\textbf{Question.} Singly charged titanium ions of axial energy $E=30$~eV and transverse temperature $kT=0.2$~eV enter a cylindrical via of depth $L$, diameter $d$ and aspect ratio $a=L/d=5$. How does the direct flux at the floor centre respond if I (a) double $E$, (b) double $T$, (c) double $L$, (d) narrow the via by 5\%, (e) double the ion mass $m$, or (f) replace the via by an infinitely long trench of width $d$?

\textbf{Starting point.} I take a uniform incident flux, one axial speed $v_z=\sqrt{2E/m}$, Maxwellian transverse velocities and straight flight without collisions or fields inside the via. Ions that strike the wall are not counted.

An ion reaching the floor centre with transverse speed $v$ crossed the mouth at radius $Lv/v_z$. This must be below $d/2$, so $v<v_z/(2a)$. The direct flux divided by the incident flux is therefore
\begin{equation}
f=\int_0^{v_z/2a}\frac{mv}{kT}\,e^{-mv^2/2kT}\,dv=1-e^{-x},
\qquad x=\frac{E}{4a^2kT}.
\end{equation}
At $a_*=\sqrt{E/4kT}$ the fraction has already dropped to $1-1/e$, and for $a\gg a_*$ it approaches $(a_*/a)^2$. My reference case has $a_*=6.12$, $x_0=1.50$ and $f_0=0.777$.

Differentiating gives
\begin{equation}
\delta\ln f=S\,(\delta\ln E-\delta\ln T-2\,\delta\ln a),
\qquad S=\frac{x}{e^x-1}.
\end{equation}
Since $e^x-1>x$, I have $0<S<1$: $f$ follows $x$ in sign, but less than proportionally. Here $S_0=0.431$.

\textbf{Predictions by reasoning.}

(a) Faster ions have less time to drift sideways, so $f$ rises. Because $f<1$, the gain is below the factor $1/f_0=1.29$.

(b) Hotter ions spread more widely. Halving $x$ lowers $f$, but leaves more than half of it.

(c) Doubling the depth quarters $x$. I expect a larger loss than in (b), with more than a quarter of the flux surviving.

(d) A narrower mouth raises $a$. To first order the relative change of $f$ is $2S_0\,\delta d/d=-4.3$\%.

(e) At fixed $E$ and $T$, axial and transverse speeds both scale as $m^{-1/2}$. The angles stay the same, and so does $f$.

(f) The trench restricts one transverse component instead of two, so the flux rises. The components are independent, so a square mouth of side $d$ passes the square of the trench fraction. That square contains the circular mouth, so the trench fraction exceeds $\sqrt{f_0}=0.881$.

\textbf{Calculation.} For (a)--(e) I insert the new $x$ into $1-e^{-x}$. On the trench midline I integrate over the one restricted component:
\begin{equation}
f_{\mathrm{tr}}=\sqrt{\frac{m}{2\pi kT}}\int_{-v_z/2a}^{v_z/2a}e^{-mu^2/2kT}\,du=\operatorname{erf}\sqrt{x}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Change & $x$ & Direct fraction & Relative change (\%)\\
\hline
(a) $2E$ & 3 & 0.950 & $+22.3$\\
(b) $2T$ & 0.750 & 0.528 & $-32.1$\\
(c) $2L$ & 0.375 & 0.313 & $-59.7$\\
(d) narrower & 1.35 & 0.742 & $-4.5$\\
(e) $2m$ & 1.50 & 0.777 & $0$\\
(f) trench & 1.50 & 0.917 & $+18.0$
\end{tabular}
\end{center}

Every predicted sign and bound holds, and the first-order estimate for (d) is within a tenth of the calculated change. Doubling the temperature costs more flux than doubling the energy gains. Keeping $f$ fixed requires $E/kT\propto a^2$, so to undo (c) I need either $E=120$~eV or $kT=0.050$~eV.

The aspect ratio $a$ is varied in the figure, which shows the direct fraction for the via and the trench at $E=30$~eV and $kT=0.2$~eV, and for the via with either $E$ or $T$ doubled. The reference via passes from $f\approx1$ to $(a_*/a)^2$ around $a_*=6.12$, and doubling $E$ or $T$ shifts this curve by a factor $\sqrt{2}$ to larger or smaller $a$, respectively. The trench fraction falls only as $1/a$ at large $a$, so its ratio to the via fraction grows with depth.

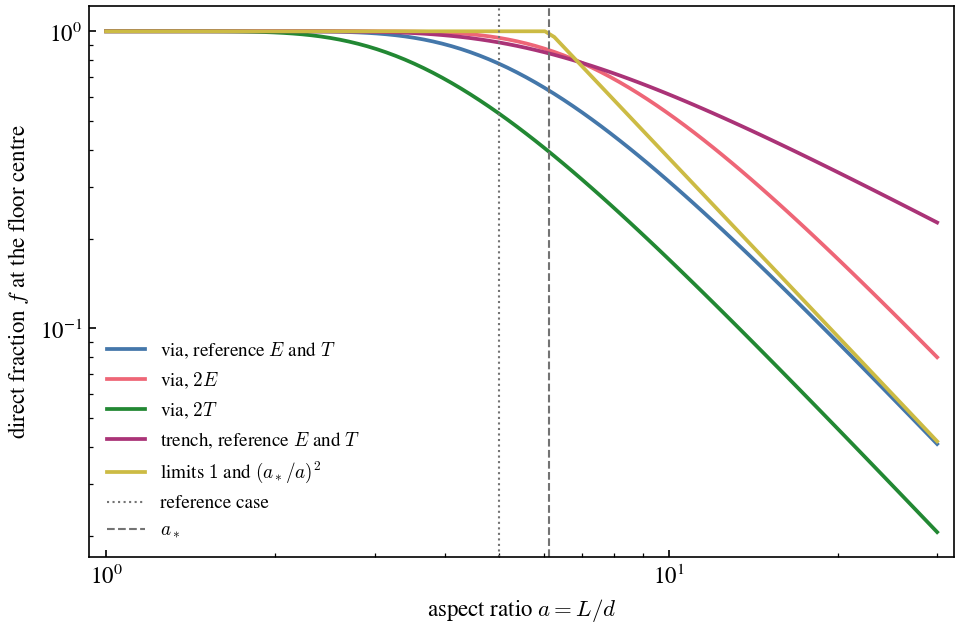

